## How fast does a columnar film creep when its grain boundaries exchange atoms with the surface?

**Question.** Suppose a columnar Sn film, 1000 nm thick, is under equal biaxial tension at room temperature. Surface diffusion is fast, the grains can slide on the substrate, and no atoms enter or leave the grain boundaries at their base. What in-plane creep rate follows from atoms moving between the surface and the boundaries? And if the total in-plane strain is held fixed, how does the stress decay?

---

**Answer.** For mean in-plane stress $\sigma$, film thickness $h$ and column width $d$, the creep rate in each in-plane direction is

$$\dot\varepsilon_c=\frac{3\,\delta D_b\,\Omega\,\sigma}{kT\,d\,h^2},$$

and at fixed total strain the stress decays exponentially with the time

$$\tau=\frac{kT\,d\,h^2}{3M\,\delta D_b\,\Omega}.$$

Here $\delta$ is the boundary width, $D_b$ the boundary diffusivity, $\Omega$ the atomic volume and $M$ the biaxial modulus. The derivation follows.

### Premises and sign conventions

Let $z$ run upward from the substrate, $z=0$, to the free surface, $z=h$. Tension is positive, and so is an extension. The flux $J$ counts atoms per unit time and per unit horizontal length of boundary, positive upward.

1. **Geometry.** The grains are equal square columns of width $d$. Their boundaries are vertical and form two perpendicular families, each with spacing $d$. Strains are small, so $d$ and $h$ are held constant in the rate equations.
2. **Sliding base.** The substrate exerts no shear traction on the grains.
3. **Flat faces.** The grains are rigid while they creep. For stress relaxation each grain is allowed one elastic freedom in the plane, a uniform equal biaxial strain $e$, with its thickness free to adjust. The vertical faces therefore stay flat and vertical.
4. **Boundary transport.** Each boundary has constant width $\delta$ and contains $1/\Omega$ atoms per unit volume. Atoms added to it join the adjoining crystals. They drift in proportion to the gradient of their chemical potential, with the mobility $D_b/(kT)$ of the Nernst–Einstein relation.
5. **Surface.** The surface is flat and free of normal load. Surface diffusion is so fast that no difference of chemical potential is needed to carry atoms along it. The boundary is in local equilibrium with the surface where they meet.
6. **Base.** No atoms pass through the lower end of a boundary, so $J(0)=0$.

### Step 1: chemical potential in a loaded boundary

Let $\sigma_n(z)$ be the normal traction on the boundary. Insert one atom by spreading its volume $\Omega$ over a small boundary area $A$. The two grains move apart by $\Omega/A$. The tensile force $\sigma_nA$ acts along this displacement and does the work

$$\sigma_nA\,\frac{\Omega}{A}=\Omega\sigma_n .$$

This work lowers the free-energy cost of the insertion. To first order in stress,

$$\mu(z)=\mu_0-\Omega\,\sigma_n(z),$$

where $\mu_0$ is the potential at the flat, unloaded surface. Tension thus makes the boundary a sink for surface atoms.

Local equilibrium at the top requires $\mu(h)=\mu_0$, hence

$$\sigma_n(h)=0 .$$

### Step 2: flux along the boundary

The drift velocity is $-(D_b/kT)\,d\mu/dz$. Multiplying by the number of atoms per unit area of boundary, $\delta/\Omega$, gives

$$J=-\frac{\delta D_b}{\Omega kT}\frac{d\mu}{dz}
=\frac{\delta D_b}{kT}\frac{d\sigma_n}{dz}.$$

All boundaries carry the same profile $\sigma_n(z)$. There is then no horizontal potential difference, and the flux is purely vertical.

### Step 3: conservation of atoms

Let $v$ be the rate at which the two grains beside a boundary separate through the insertion of atoms. The grains are rigid, their faces stay vertical, and the base can slide. Therefore $v$ has the same value at every height.

Rotation is excluded by symmetry. At each height, opposite faces of a grain carry equal and opposite tractions, so these exert no net force and no net moment.

In a strip of height $dz$ and unit horizontal length, the inserted volume per unit time is $v\,dz$, which requires $v\,dz/\Omega$ atoms. These come from the difference between inflow and outflow, $J(z)-J(z+dz)$. Thus

$$\frac{dJ}{dz}=-\frac{v}{\Omega}.$$

With the abbreviation

$$B=\frac{\delta D_b\Omega}{kT},$$

Step 2 reads $J=(B/\Omega)\,d\sigma_n/dz$, and conservation becomes

$$\frac{d^2\sigma_n}{dz^2}=-\frac{v}{B}.$$

### Step 4: traction profile

Integrate once. The condition $J(0)=0$ means $d\sigma_n/dz=0$ at the base, so the integration constant vanishes:

$$\frac{d\sigma_n}{dz}=-\frac{v z}{B},\qquad J(z)=-\frac{vz}{\Omega}.$$

For $v>0$ the flux is negative: atoms travel down from the surface. Its magnitude grows with $z$ because the flux at height $z$ feeds the whole boundary below it.

Integrate again and use $\sigma_n(h)=0$:

$$\sigma_n(z)=\frac{v}{2B}\,(h^2-z^2).$$

### Step 5: from traction to film stress

The horizontal force per unit length of boundary is the integral of $\sigma_n$ over the height. Because the base carries no shear traction, every parallel section through the film carries the same force. The film stress is this force divided by $h$:

$$\sigma=\frac1h\int_0^h\sigma_n\,dz
=\frac{v}{2Bh}\left(h^3-\frac{h^3}{3}\right)
=\frac{v h^2}{3B}.$$

Solving for the separation rate gives

$$v=\frac{3B\sigma}{h^2}.$$

Inserting this into the profile gives

$$\sigma_n(z)=\frac32\,\sigma\left(1-\frac{z^2}{h^2}\right).$$

The traction is zero at the surface and reaches $3\sigma/2$ at the base.

### Step 6: creep rate

Along either in-plane axis there is one boundary per length $d$, and each opens at the rate $v$. Hence

$$\boxed{\dot\varepsilon_c=\frac vd=\frac{3B\sigma}{d h^2}
=\frac{3\,\delta D_b\,\Omega\,\sigma}{kT\,d\,h^2}}$$

One factor of $h$ comes from the length of the diffusion path. The other comes from the amount of material needed to open a boundary of height $h$. The factor $1/d$ is the number of boundaries per unit length.

The relation is linear, so compression reverses it: for $\sigma<0$ both $v$ and $\dot\varepsilon_c$ are negative, and atoms leave the boundaries for the surface.

**Check by dissipation.** The driving force on an atom is $-d\mu/dz=\Omega\,d\sigma_n/dz$. Per unit length of boundary, the dissipated power is

$$\int_0^h J\,\Omega\frac{d\sigma_n}{dz}\,dz
=\int_0^h\frac{v^2z^2}{B}\,dz=\frac{v^2h^3}{3B}.$$

The film force supplies the power $\sigma h v$. Equating the two returns $v=3B\sigma/h^2$.

### Step 7: elastic strain of a grain

Now let the total strain be fixed. The rim of the film is anchored to a rigid substrate. All grains are equal and equally loaded, so all cells of the array deform equally and their pitch stays constant.

The stress in the relaxation law has to be linked to the uniform elastic strain $e$. The biaxial modulus $M$ is defined by $\sigma=Me$ for equal biaxial stress with no vertical stress, and the corresponding elastic energy per volume is $Me^2$. For an isotropic grain with Young's modulus $E$ and Poisson's ratio $\nu$, $M=E/(1-\nu)$.

The traction on the faces varies with height, so the relevant average follows from virtual work. Change $e$ by $\Delta e$:

- The elastic energy of one grain, of volume $d^2h$, changes by $2d^2h\,Me\,\Delta e$.
- Each pair of opposite faces carries the force $d\int_0^h\sigma_n\,dz=dh\sigma$ and separates by $d\,\Delta e$. The two pairs together do the work $2d^2h\,\sigma\,\Delta e$.

Equality for any small $\Delta e$ gives

$$\sigma=Me .$$

The height average from Step 5 is therefore also the stress that sets the elastic strain.

### Step 8: decay at fixed total strain

The total strain is the sum of the elastic and the creep strain. Holding it fixed means

$$\frac{\dot\sigma}{M}+\dot\varepsilon_c=0 .$$

With the creep rate from Step 6,

$$\dot\sigma=-\frac{3MB}{dh^2}\,\sigma .$$

For constant temperature and constant $D_b$ the coefficient is constant. The solution with initial stress $\sigma_0$ is

$$\boxed{\sigma(t)=\sigma_0e^{-t/\tau},\qquad
\tau=\frac{dh^2}{3MB}=\frac{kT\,d\,h^2}{3M\,\delta D_b\,\Omega}}$$

**Check by energy.** The anchored rim does not move, so no external work is done. The elastic energy initially stored in one grain, $d^2h\sigma_0^2/M$, must equal the total dissipation.

A grain has four vertical faces, each shared with a neighbour, so two boundaries of length $d$ belong to each grain. During relaxation $v=d\,\dot\varepsilon_c=d\sigma/(M\tau)$. The dissipation per grain is

$$2d\int_0^\infty\frac{v^2h^3}{3B}\,dt
=\frac{2d^3h^3\sigma_0^2}{3BM^2\tau^2}\cdot\frac{\tau}{2}
=\frac{d^3h^3\sigma_0^2}{3BM^2\tau}.$$

Setting this equal to $d^2h\sigma_0^2/M$ gives $\tau=dh^2/(3MB)$ again.

### Where the factor 3 comes from

The factor depends on the premises, among them the following two. Changing them one at a time shows how.

**Base condition.** Suppose the base were also in equilibrium with an unloaded reservoir, so that $\sigma_n(0)=0$ replaces $J(0)=0$. The equation of Step 3 then gives

$$\sigma_n=\frac{v}{2B}\,z(h-z),\qquad \sigma=\frac{vh^2}{12B}.$$

The factor 3 becomes 12. Feeding from both ends halves the longest diffusion path, which accounts for the factor of four.

**Flat faces.** Suppose instead that each thin horizontal slice of a grain could strain independently, with local strain $\sigma_n(z,t)/M$. At fixed pitch, the local opening rate is then $-(d/M)\,\partial\sigma_n/\partial t$. Putting this in place of $v$ in Step 3 gives a diffusion equation,

$$\frac{\partial\sigma_n}{\partial t}=\frac{MB}{d}\frac{\partial^2\sigma_n}{\partial z^2}.$$

The two end conditions select the modes $\cos(qz)$ with $\cos(qh)=0$. The smallest wavenumber is $q=\pi/(2h)$, so the slowest mode decays with the time

$$\tau_s=\frac{4dh^2}{\pi^2MB}=\frac{12}{\pi^2}\,\tau .$$

The ratio $\tau_s/\tau$ is 1.22. The single exponential with time $\tau$ thus belongs to grains whose faces stay flat.

### Numerical illustration: a model Sn film

The film has $h=$ 1000 nm and $T=$ 300 K. The other parameters are assumed values for a model film, and the results below belong to that model:

| Assumed parameter | Value |
|---|---|
| column width $d$ | 1000 nm |
| boundary width $\delta$ | 0.5 nm |
| boundary diffusivity $D_b$ | 1000 nm²/s |
| atomic volume $\Omega$ | 0.027 nm³ |
| biaxial modulus $M$ | 75 GPa |
| initial tension $\sigma_0$ | 10 MPa |

First, the transport coefficient is

$B=\delta D_b\Omega/(kT)=$ 3.26 nm³/(MPa s).

The initial separation rate at each boundary is

$v=3B\sigma_0/h^2=$ 9.78 × 10⁻⁵ nm/s.

Dividing by the column width gives the initial creep rate

$\dot\varepsilon_c=v/d=$ 9.78 × 10⁻⁸ s⁻¹.

At fixed total strain the decay time is

$\tau=dh^2/(3MB)=$ 1360 s.

After 3600 s the tension has fallen from 10 MPa to 0.714 MPa.

The tension falls more slowly in a thicker film, and each doubling of $h$ stretches the decay time fourfold. The curves show $\sigma(t)$ at fixed total strain for $h=$ 500 nm, 1000 nm and 2000 nm, with $T=$ 300 K, the column width held at $d=$ 1000 nm and the other parameters as in the table.

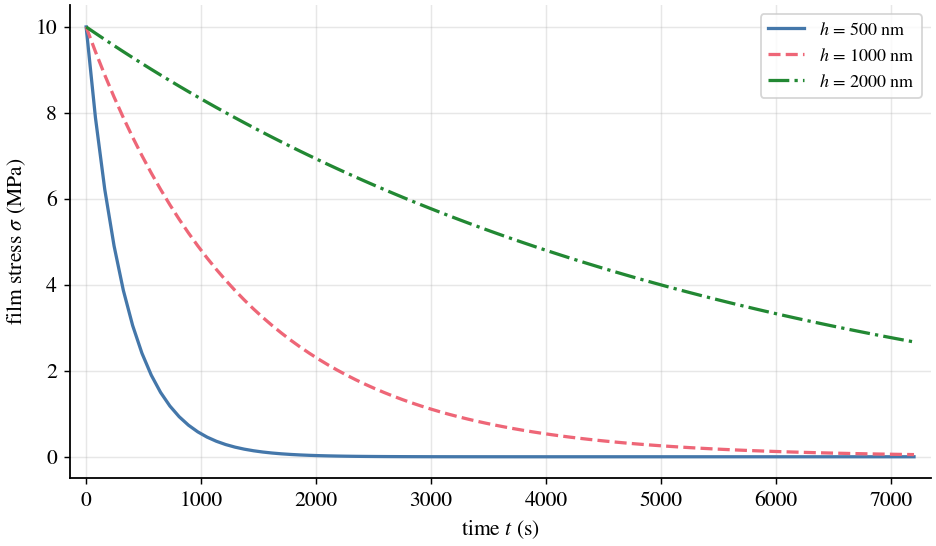

The surface supplies the inserted atoms. When the stress has fully relaxed, the creep strain in each in-plane direction is $\sigma_0/M$. The two boundary families have then taken up the volume $2d^2h\sigma_0/M$ per grain. Spread over the surface area $d^2$, this is a layer of thickness $2h\sigma_0/M=$ 0.267 nm, transferred from the surface into the boundaries.